# Hot-electron differential mobility and the overshoot criterion

**Student:** I have a channel biased at a high field, and I want its response to a small extra field. The electrons scatter at some rate $\nu$, so the differential mobility is $(q/m)/(i\omega+\nu)$. Why would I need a second equation?

**Lecturer:** Because $\nu$ depends on the mean electron energy $E$, and the extra field changes $E$. Let me state the premises.

- The channel is uniform, and the electrons have a constant mass $m$.
- $q>0$ is the magnitude of the charge, $F$ the magnitude of the field, and $v$ the drift velocity along the electric force.
- $E$ is the mean kinetic energy per electron, drift included. Its value in equilibrium with the lattice is $E_L$.
- The momentum relaxation rate $\nu(E)>0$ depends on $E$ alone. The energy relaxation rate $g>0$ is constant.

The two balances are then
$$\frac{dv}{dt}=\frac{qF}{m}-\nu(E)\,v,\qquad \frac{dE}{dt}=qFv-g\,(E-E_L).$$

**Student:** I object to the second one. Heating comes from scattering, so the source should be $m\nu v^2$.

**Lecturer:** That is the source for the random energy $U=E-mv^2/2$. Subtract the rate of change of the drift energy:
$$\frac{dU}{dt}=qFv-g(E-E_L)-mv\left(\frac{qF}{m}-\nu v\right)=m\nu v^2-g(E-E_L).$$
The field does work $qFv$ on the total, and scattering turns drift energy into random energy at the rate $m\nu v^2$. Both forms say the same thing. In the steady state the two sources coincide, since
$$qF=m\nu v,\qquad m\nu v^2=g(E-E_L).$$

## The mobility spectrum

**Student:** Fine. Now perturb it.

**Lecturer:** Let $F\to F+\delta F$, $v\to v+\delta v$, $E\to E+\delta E$, and keep first order. From here on $v$, $E$, $\nu$ and $\nu'=d\nu/dE$ are bias values. With time dependence $e^{i\omega t}$,
$$(i\omega+\nu)\,\delta v=\frac{q}{m}\,\delta F-v\nu'\,\delta E,$$
$$(i\omega+g)\,\delta E=qv\,\delta F+m\nu v\,\delta v.$$
The last term is $qF\,\delta v$, rewritten with the steady momentum balance.

**Student:** So the field enters twice, once as a force and once as power.

**Lecturer:** Yes, and both entries matter. Solve the second equation for $\delta E$, insert it in the first, and multiply by $i\omega+g$:
$$\left[(i\omega+\nu)(i\omega+g)+m v^2\nu'\nu\right]\delta v=\frac{q}{m}\left[i\omega+g-mv^2\nu'\right]\delta F.$$
One combination appears on both sides. Define the dimensionless number
$$b=\frac{m v^2}{g}\,\frac{d\nu}{dE}.$$
The differential mobility $\mu(\omega)=\delta v/\delta F$ is
$$\boxed{\;\mu(\omega)=\frac{q}{m}\,\frac{i\omega+g(1-b)}{(i\omega+\nu)(i\omega+g)+\nu g b}\;}$$

**Student:** If $b=0$, the factor $i\omega+g$ cancels and my formula comes back.

**Lecturer:** Right. Your formula needs a scattering rate with zero slope at the bias energy, or zero drift velocity.

**Student:** I would still like a check that doesn't use the linearised equations in time.

**Lecturer:** Take the static curve. It obeys $v=qF/(m\nu)$ and $E=E_L+qFv/g$. Logarithmic differentiation of the first gives
$$d\ln v=d\ln F-\frac{\nu'}{\nu}\,dE.$$
The second gives $dE=(m\nu v^2/g)(d\ln F+d\ln v)$, so the last term is $b\,(d\ln F+d\ln v)$. Hence
$$\frac{d\ln v}{d\ln F}=\frac{1-b}{1+b},\qquad \mu(0)=\frac{q}{m\nu}\,\frac{1-b}{1+b}.$$
This equals the boxed formula at $\omega=0$.

**Student:** Then the static differential mobility is negative for $b>1$. And also for $b<-1$?

**Lecturer:** For $b<-1$ the bias point is unstable. Replace $i\omega$ by $s$. The denominator is $s^2+(\nu+g)s+\nu g(1+b)$. Both roots have negative real parts precisely when $b>-1$, because $\nu+g$ is positive. We therefore assume $b>-1$. Under that premise $\mu(0)<0$ means $b>1$.

## When does a small step overshoot?

**Student:** Now overshoot. I say it needs two things: scattering that rises with energy, so $b>0$, and momentum that relaxes faster than energy, so $\nu>g$.

**Lecturer:** Those two together are sufficient. The first is also necessary, but the second is not. Let us prove it.

Apply a small constant $\delta F>0$ at $t=0$ to the steady state. Overshoot means that $\delta v$ exceeds its final value at some time. Use the scaled quantities
$$\tau=gt,\quad r=\frac{\nu}{g},\quad u=\frac{mg}{q\,\delta F}\,\delta v,\quad w=\frac{m v\nu'}{q\,\delta F}\,\delta E.$$
The linearised balances become
$$\frac{du}{d\tau}=1-ru-w,\qquad \frac{dw}{d\tau}=b+bru-w,\qquad u(0)=w(0)=0.$$
A Laplace transform and elimination of $w$ give the transform of $h=du/d\tau$:
$$\tilde h(s)=\frac{s+\zeta}{D(s)},\qquad \zeta=1-b,\qquad D(s)=s^2+(1+r)s+r(1+b).$$

**Student:** So everything hangs on the roots of $D$.

**Lecturer:** And on where $\zeta$ lies relative to them. The roots are real if $(1-r)^2\ge 4rb$.

**Complex roots.** The deviation of $u$ from its final value has the form $Ae^{-\sigma\tau}\cos(\Omega\tau+\varphi)$ with $\Omega>0$. Since $h(0)=1$, the amplitude $A$ is not zero. The deviation takes both signs, so there is overshoot.

**Real roots.** Write them as $-p_1$ and $-p_2$ with $0<p_1<p_2$. Partial fractions give
$$h(\tau)=\frac{(\zeta-p_1)e^{-p_1\tau}+(p_2-\zeta)e^{-p_2\tau}}{p_2-p_1}.$$
If $p_1\le\zeta\le p_2$, neither term is negative and they do not vanish together. If $\zeta>p_2$, the positive first term outweighs the second, because $\zeta-p_1>\zeta-p_2$ and $e^{-p_1\tau}\ge e^{-p_2\tau}$. In both cases $h>0$, and $u$ rises monotonically to its final value.

If $\zeta<p_1$, then $h$ changes sign once, at
$$\tau_{\rm pk}=\frac{1}{p_2-p_1}\ln\frac{p_2-\zeta}{p_1-\zeta}.$$
After that $u$ falls towards its final value, so it was above it.

**Student:** And a double root?

**Lecturer:** With $p_1=p_2=p$ we get $h=e^{-p\tau}[1+(\zeta-p)\tau]$, which turns negative precisely when $\zeta<p$. The rule is the same: for real roots, overshoot means $\zeta<p_1$.

**Student:** That is a condition on a root. I want one on $r$ and $b$.

**Lecturer:** Use $D(-\zeta)=(p_1-\zeta)(p_2-\zeta)$. The inequality $\zeta<p_1$ holds precisely when this product is positive and $\zeta$ lies below the mean root, $(1+r)/2$. Direct substitution gives
$$D(-\zeta)=b\,[\,b-(1-2r)\,].$$
So for real roots the two conditions are
$$b\,[\,b-(1-2r)\,]>0,\qquad b>\frac{1-r}{2}.$$
Now go through the cases.

1. **$b\le0$.** The roots are real. At $b=0$ the first condition fails. For $b<0$ it requires $r<(1-b)/2$, while the second requires $r>1-2b$. Together they would need $1-2b<(1-b)/2$, or $b>1/3$, a contradiction. There is no overshoot.
2. **$b>0$ and $r\ge1$.** Complex roots give overshoot. For real roots, $1-2r<0$ and $(1-r)/2\le0$, so both conditions hold. There is overshoot.
3. **$b>0$ and $r<1$.** The roots are complex for $b>B$ with $B=(1-r)^2/(4r)$. For $b\le B$, overshoot requires $b$ to exceed both $1-2r$ and $(1-r)/2$. Compare these bounds:
$$B-(1-2r)=\frac{(1-3r)^2}{4r},\quad B-\frac{1-r}{2}=\frac{(1-r)(1-3r)}{4r},\quad (1-2r)-\frac{1-r}{2}=\frac{1-3r}{2}.$$
For $r<1/3$ the larger bound is $1-2r$, and it lies below $B$, so overshoot begins at $1-2r$. For $1/3\le r<1$ the bound $(1-r)/2$ is at least $B$, so real roots give no overshoot and it begins at $B$.

The criterion is therefore
$$\boxed{\;b>b_c(r),\qquad b_c=\begin{cases}1-2r,&0<r\le 1/3\\[2pt](1-r)^2/(4r),&1/3\le r\le1\\[2pt]0,&r\ge1\end{cases}\;}\qquad r=\frac{\nu}{g}.$$

**Student:** So momentum can relax more slowly than energy and I still get overshoot? Show me one.

**Lecturer:** Take $r=$ 0.2, where $b_c=$ 0.6, and $b=$ 0.7. The roots are real and $\zeta<p_1$. To get the height of the peak, integrate $h$ from $\tau_{\rm pk}$ to infinity and use $h(\tau_{\rm pk})=0$. The excess over the final value is $(p_1-\zeta)e^{-p_1\tau_{\rm pk}}/(p_1p_2)$. The final value is $\zeta/(p_1p_2)$. For $0<b<1$ the fractional overshoot is
$$O=\frac{p_1-\zeta}{\zeta}\,e^{-p_1\tau_{\rm pk}}.$$
Here it is 10.1 percent.

The threshold falls as $r$ grows and reaches zero at $r=1$, where momentum and energy relax at the same rate. The plot shows $b_c$ against $r=\nu/g$, and a small step overshoots wherever $b$ lies above the curve. The marked example, with $r=$ 0.2 and $b=$ 0.7, lies just above it, on the side where momentum relaxes more slowly than energy.

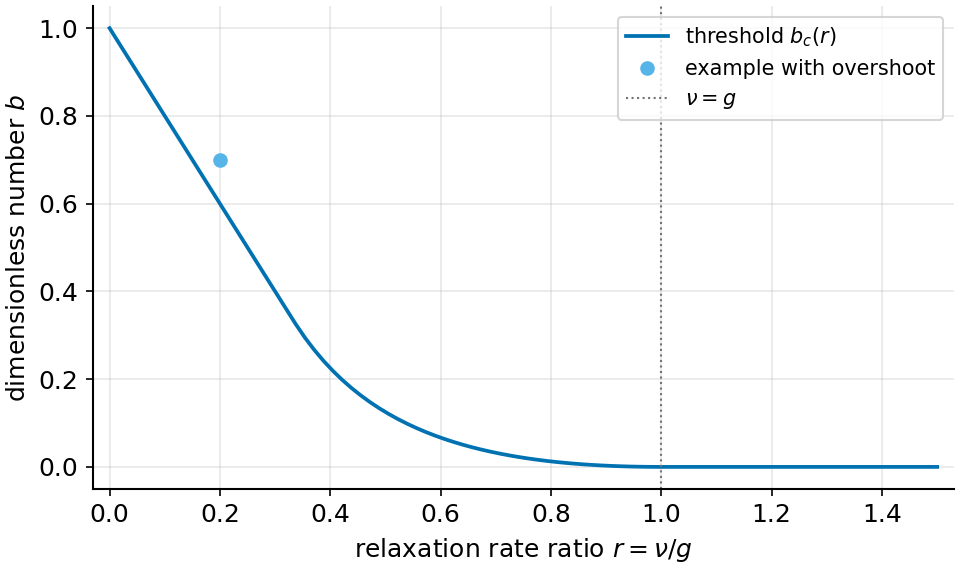

## A silicon-type inversion channel

**Student:** Let's have a channel. I expect silicon to overshoot little.

**Lecturer:** Then we need a scattering law. Assume $\nu=\nu_L E/E_L$, where $\nu_L$ is the rate at $E_L$. Then $\nu'=\nu/E$, and the steady energy balance gives
$$b=\frac{m\nu v^2}{gE}=1-\frac{E_L}{E}.$$
Thus $0<b<1$ at any nonzero bias, and the static differential mobility stays positive. With $x=E/E_L$ and the low-field mobility $\mu_L=q/(m\nu_L)$, the two steady balances combine to
$$x(x-1)=\eta,\qquad \eta=\frac{q\mu_L F^2}{gE_L},\qquad x=\frac{1+\sqrt{1+4\eta}}{2}.$$

**Student:** The mass has dropped out of the heating.

**Lecturer:** At given $\mu_L$ and $g$, yes. It returns in $r=x\nu_L/g$.

Take a non-degenerate two-dimensional channel at 300 K, so $E_L=k_BT$ for motion in the plane, and a bias field of 10000 V/cm. The silicon-type model has an assumed mass of 0.2 electron masses, an assumed low-field mobility of 300 cm²/(V s) and an assumed energy relaxation time $1/g$ of 0.2 ps. For comparison, a light-mass model channel has assumed values of 0.05 electron masses, 8000 cm²/(V s) and 1 ps. Both use the same scattering law and the same field.

| Quantity | Silicon-type model | Light-mass model |
|---|---|---|
| $E/E_L$ | 1.19 | 6.09 |
| $b$ | 0.163 | 0.836 |
| $\nu/g$ | 7.00 | 26.8 |
| time to peak, $\tau_{\rm pk}/g$ (fs) | 100 | 112 |
| fractional overshoot $O$ (percent) | 23.5 | 853 |

**Student:** Both have $\nu>g$ and $b>0$, so both overshoot. Why is the silicon-type figure smaller?

**Lecturer:** Its product $\mu_L/g$ is smaller, so at the same field $\eta$ is smaller, the electrons heat less, and $b$ is smaller. A smaller $b$ leaves a larger final response: the factor $(1-b)/(1+b)$ is 0.720 in the silicon-type model and 0.0895 in the other. The peak is measured against that final response.

**Student:** Does the same thing show in the spectrum?

**Lecturer:** Yes. In the silicon-type model $\mu(0)$ is 181 cm²/(V s), while $|\mu|$ at 1 THz is 221 cm²/(V s). The magnitude rises because the energy no longer follows the field fully.

**Student:** So I may say silicon overshoots less?

**Lecturer:** You may say it of these two models at this field. For a small added step, the silicon-type channel overshoots by 23.5 percent and the light-mass channel by 853 percent.